Which Verlet was it? Integrator and vibrational spectrum from the energy errors of two runs

1. The data and the question

A periodic cell of N = 512 Stillinger–Weber silicon atoms on a diamond lattice is integrated without a thermostat and with zero total momentum. This leaves f = 3N − 3 = 1533 vibrational degrees of freedom. The Hamiltonian is

  H = K + V(q),   K = ½ p·M⁻¹·p,

where q collects the displacements from the lattice sites, p the momenta, and M is the diagonal mass matrix. We write v = M⁻¹p and measure V from its value at q = 0. Angle brackets denote an average over a run, with q and p both taken at the end of complete steps.

Two runs, with time steps h₁ and h₂ = 2h₁, have the same mean energy E = ⟨H⟩. We express it as a temperature through E = f k_B T, with k_B the Boltzmann constant. Here T = 1000 ± 5 K, so E = 132.1 eV, and the error of T is common to both runs. Each run yields two numbers:

  D = ⟨p·v − q·∇V⟩   (the virial defect),
  σ = √(⟨H²⟩ − ⟨H⟩²)   (the energy fluctuation).

For the continuous motion both vanish: H is conserved, and p·v − q·∇V is the time derivative of q·p, so its long-time average is zero for bounded motion. Nonzero values therefore carry information on the discretisation.

The following values were made for this exercise and are rounded as data are. Each ± is one standard error, and the four errors and that of T are taken to be independent.

  Run 1:  h₁ = 2 fs,  D = 757 ± 4 meV,  σ = 12.3 ± 0.1 meV
  Run 2:  h₂ = 4 fs,  D = 3060 ± 15 meV,  σ = 49.9 ± 0.4 meV

The integrator was either velocity Verlet or position Verlet. The problem is to decide which, to infer the two frequencies of the model spectrum defined in section 3, and to find their errors.

2. The shadow Hamiltonian of the two schemes

A kick of length τ is the map p → p − τ∇V, the flow generated by V. A drift of length τ is q → q + τv, the flow generated by K. One step of length h consists of

  velocity Verlet:  kick h/2, drift h, kick h/2;
  position Verlet:  drift h/2, kick h, drift h/2.

We take V to be smooth and treat expansions in h as formal power series. The Poisson bracket is {F,G} = ∂F/∂q·∂G/∂p − ∂F/∂p·∂G/∂q, and the operator L_G acts as L_G F = {F,G}. Then exp(τL_G) advances any function along the flow of G for a time τ. Both schemes read the same in either direction, so each has the form exp(hX/2) exp(hY) exp(hX/2), with X belonging to the outer substeps. The symmetric Baker–Campbell–Hausdorff formula combines the factors into exp(hZ), with

  Z = X + Y + h² ( (1/12)[Y,[Y,X]] − (1/24)[X,[X,Y]] ) + O(h⁴).   (1)

The Jacobi identity gives [L_F, L_G] = L_C with C = {G,F}. Applying it twice shows that [L_F,[L_F,L_G]] is the operator belonging to {{G,F},F}. Hence Z is itself the operator of a Hamiltonian, the shadow Hamiltonian Hs, whose flow over a time h is the numerical step.

From {V,K} = v·∇V, the two double brackets are

  A = {{V,K},K} = v·V″·v,
  B = {{K,V},V} = ∇V·M⁻¹·∇V,

where V″ is the Hessian of V. For velocity Verlet X = L_V and Y = L_K, so the factor 1/12 in (1) multiplies A and the factor −1/24 multiplies B. Position Verlet exchanges X and Y, and with them the two factors. Thus

  Hs = H + h² (aA + bB) + O(h⁴),   (2)

  velocity Verlet:  a = 1/12,  b = −1/24;
  position Verlet:  a = −1/24,  b = 1/12.

Along a run Hs stays constant in the sense of this series, and H moves by −h² times the change of aA + bB. Three combinations of the coefficients will be needed:

  a + b = 1/24,   a² + b² = 5/24²,   b − a = ∓1/8,   (3)

with the upper sign for velocity Verlet and the lower sign for position Verlet.

3. The forward model

The inference rests on three premises.

(i) In all averages V is replaced by an effective harmonic form with f frequencies ω_k. These are parameters of the model at the temperature of the runs.

(ii) Each run samples the microcanonical distribution of Hs at one value Es. This is a separate assumption, since a harmonic V would keep the modes from exchanging energy.

(iii) The spectrum consists of two lines, ω₋ and ω₊, with assumed equal weights of 1/2. This premise is not used until the last step of section 4.

We write avg for an average over the modes and define the moments μ₂ = avg(ω²) and μ₄ = avg(ω⁴).

In mass-weighted normal coordinates q_k, p_k, the two brackets are A = Σ ω_k² p_k² and B = Σ ω_k⁴ q_k². Equation (2) becomes

  Hs = ½ Σ (P_k p_k² + Q_k ω_k² q_k²),
  P_k = 1 + 2a h²ω_k² + O(h⁴),   Q_k = 1 + 2b h²ω_k² + O(h⁴).   (4)

Write each of the n = 2f terms of Hs as Es ξ_i². This is a linear change of variables, so by premise (ii) the vector ξ is distributed uniformly on the unit sphere in n dimensions. Its moments are

  ⟨ξ_i²⟩ = 1/n,   ⟨ξ_i² ξ_j²⟩ = (1 + 2δ_ij)/(n(n + 2)).

The energy is H = Es Σ c_i ξ_i², where the list c holds the f numbers 1/P_k and the f numbers 1/Q_k. Let mean(c) be the mean of this list and var(c) = mean(c²) − mean(c)² its variance. Here K = ½ p·v and, for a harmonic potential, V = ½ q·∇V, so the second moments of ξ give

  E = Es mean(c),   D = Es avg(1/P − 1/Q).   (5)

The fourth moments give ⟨H²⟩ = Es² (2 mean(c²) + n mean(c)²)/(n + 2). Subtracting E² and putting n = 2f leaves

  σ² = Es² var(c)/(f + 1).   (6)

To leading order the entries of c are 1 − 2a h²ω_k² and 1 − 2b h²ω_k², and Es = E. Therefore avg(1/P − 1/Q) = 2(b − a)h²μ₂ and var(c) = h⁴ (2(a² + b²)μ₄ − (a + b)²μ₂²). With (3),

  D = ∓ E h² μ₂/4 + O(h⁴),   (7)

  σ = (E h²/24) √((10μ₄ − μ₂²)/(f + 1)) + O(h⁴).   (8)

Equation (8) is the same for both schemes, so the leading energy fluctuation cannot tell them apart. The sign of D can: it is negative for velocity Verlet and positive for position Verlet.

4. The inversion

Dividing out the known factors gives two reduced data, each with the dimension of a squared frequency:

  y = 4D/(E h²),   z = 24 √(f + 1) σ/(E h²).   (9)

By (7) and (8), their limits for h → 0 are

  y₀ = ∓μ₂,   z₀ = √(10μ₄ − μ₂²).   (10)

The two runs give

  Run 1:  y₁ = 5730 ps⁻²,  z₁ = 21880 ps⁻²
  Run 2:  y₂ = 5791 ps⁻²,  z₂ = 22192 ps⁻²

A symmetric step has a shadow Hamiltonian that is even in h, so y and z differ from their limits by series in h². Since h₂ = 2h₁, the h² term drops out of the combinations

  y₀ = (4y₁ − y₂)/3,   z₀ = (4z₁ − z₂)/3,   (11)

which leave a remainder of order h₁⁴. The result is y₀ = 5710 ps⁻² and z₀ = 21777 ps⁻².

Because y₀ is positive, the integrator was position Verlet, with a = −1/24 and b = 1/12. Solving (10) for the moments gives

  μ₂ = y₀ = 5710 ps⁻²,
  μ₄ = (z₀² + μ₂²)/10 = 5.07 × 10⁷ ps⁻⁴.

Let s be the standard deviation of ω² over the modes, so that s² = μ₄ − μ₂². By premise (iii) the two values of ω² lie at a distance s on either side of their mean:

  s = √((z₀² − 9μ₂²)/10),   ω±² = μ₂ ± s.   (12)

From here on ± and ∓ refer to the upper and lower line. A real s requires z₀/μ₂ ≥ 3, whatever the spectrum. A positive ω₋² requires s < μ₂, that is z₀/μ₂ < √19. The data give z₀/μ₂ = 3.81, inside this window, so the two-line model has one solution with ω₊ > ω₋ > 0. It has s = 4252 ps⁻², and the frequencies ν± = ω±/(2π) are

  ν₊ = 15.89 THz,   ν₋ = 6.08 THz.

5. How the errors carry through

We propagate errors to first order and write u(·) for a standard error. At fixed T, equation (9) is linear in the data, so y and z have the relative errors of D and σ. The two runs are independent, and (11) gives

  u(y₀) = √(16u(y₁)² + u(y₂)²)/3,   (13)

with the same form for z₀. For equal errors in the two runs, removing the h² term thus multiplies the error by √17/3 = 1.37. Our data give u(y₀) = 41 ps⁻² and u(z₀) = 244 ps⁻². The value of y₀ lies 138 standard errors above zero, which settles the choice of scheme within the model.

Three independent relative errors remain:

  ε_y = u(y₀)/y₀ = 0.73 %,
  ε_z = u(z₀)/z₀ = 1.1 %,
  ε_T = u(T)/T = 0.50 %.

Differentiating (12) gives ds = (z₀ dz₀ − 9μ₂ dμ₂)/(10s) and d(ω±²) = dμ₂ ± ds. The relative change of a frequency is half that of its square, so

  dν±/ν± = α± dμ₂/μ₂ + β± dz₀/z₀,
  α± = (μ₂/(2ω±²)) (1 ∓ 9μ₂/(10s)),
  β± = ± z₀²/(20 s ω±²).   (14)

At the solution these sensitivities are

  upper line:  α₊ = -0.060,  β₊ = 0.560
  lower line:  α₋ = 4.32,  β₋ = -3.82

Inserting z₀² − 9μ₂² = 10s² into (14) shows that α± + β± = ½ for each line. An error dT changes μ₂ and z₀ by the same fraction, −dT/T, because both are proportional to 1/E. It therefore changes both frequencies by the fraction −½ dT/T.

Adding the three independent contributions gives the relative errors ε± of the frequencies and their correlation coefficient ρ:

  ε±² = α±² ε_y² + β±² ε_z² + ε_T²/4,
  ρ = (α₊α₋ ε_y² + β₊β₋ ε_z² + ε_T²/4)/(ε₊ε₋).   (15)

The values are ε₊ = 0.68 %, ε₋ = 5.3 % and ρ = −0.77. The answer to the problem is position Verlet with the model frequencies

  ν₊ = 15.89 ± 0.11 THz,
  ν₋ = 6.08 ± 0.32 THz.

The relative error of the lower line is more than five times that of the upper line. Equation (14) shows the cause: ω₋² is the difference μ₂ − s, and this small quantity stands in the denominators of α₋ and β₋. The correlation is negative because an error in z₀ changes s at fixed μ₂ and so moves the two lines in opposite directions.

The lower line drops steeply to zero as z₀/μ₂ approaches √19, while the upper line rises only slowly. The plot shows both frequencies from (12) across the allowed window, with μ₂ held at 5710 ps⁻², starting from their common value of 12.0 THz at z₀/μ₂ = 3. At the ratio given by the data, 3.81, the slopes have opposite signs, and the lower curve is 2.6 times as steep as the upper one.

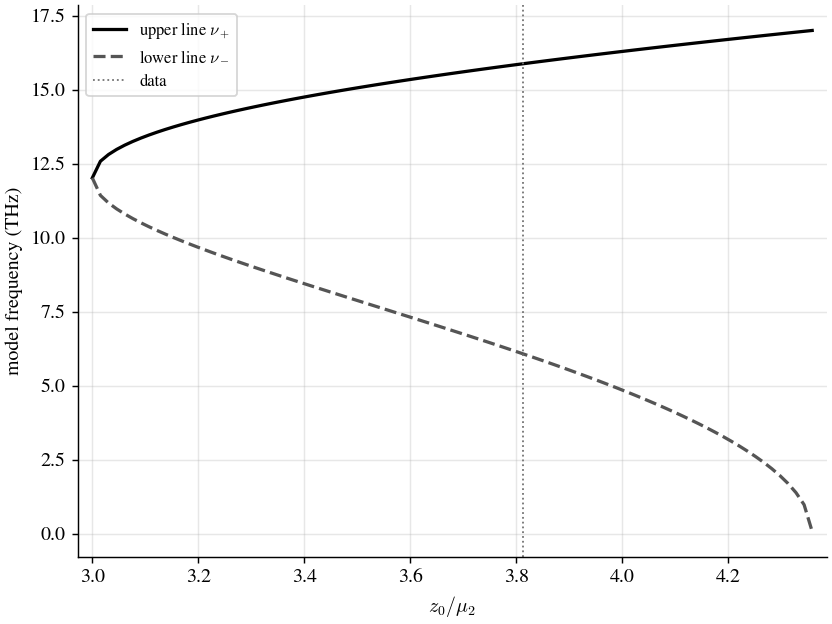

By (13) and (15), the fluctuation σ of run 1 contributes (4β± u(z₁)/(3z₀))² to ε±². This is 81 % of the variance of ν₊ and 61 % of the variance of ν₋. Both shares exceed one half, so σ of run 1 is the datum whose improvement reduces both errors most.

6. Check with the shadow Hamiltonian in closed form

For one harmonic mode, with x = hω, the three substeps of position Verlet multiply out to

  q′ = (1 − x²/2) q + h (1 − x²/4) p,
  p′ = −hω² q + (1 − x²/2) p.   (16)

For 0 < x < 2 define θ = 2 arcsin(x/2), so that cos θ = 1 − x²/2 and sin²θ = x²(1 − x²/4). The flow of ½(Pp² + Qω²q²) advances the phase by hω√(PQ) in one step. It coincides with (16) for

  P = θ sin θ/x²,   Q = θ/sin θ.   (17)

The expansions P = 1 − x²/12 + O(x⁴) and Q = 1 + x²/6 + O(x⁴) agree with (4) for a = −1/24 and b = 1/12. This confirms the position Verlet coefficients without the commutator series.

Putting (17) and the two inferred frequencies into (5) and (6), with Es = E/mean(c), predicts the data with no expansion in h:

  Run 1:  D = 757 meV,  σ = 12.29 meV
  Run 2:  D = 3066 meV,  σ = 49.75 meV

Each prediction lies within one standard error of its datum.

The same predictions measure the remainder left by (11). Passed through (9) and (11), they return μ₂ and z₀ with relative deviations of −8.7 × 10⁻⁵ and −9.1 × 10⁻⁵. By (14), these deviations shift each frequency by less than a tenth of its standard error.

7. The largest stable step of the model

The map (16) has determinant 1 and trace 2 − x². Its eigenvalues lie on the unit circle for x < 2, and one of them has modulus greater than 1 for x > 2. The two-line model is therefore stable for steps below

  2/ω₊ = 20.04 ± 0.14 fs,

where the relative error is ε₊.

A bound follows without premise (iii). If ω_max is the highest frequency, then ω_k⁴ ≤ ω_max² ω_k² for every mode, and averaging gives ω_max² ≥ μ₄/μ₂. Every harmonic spectrum with the inferred moments is thus unstable for steps above 2√(μ₂/μ₄), which is 21.2 fs at the central values.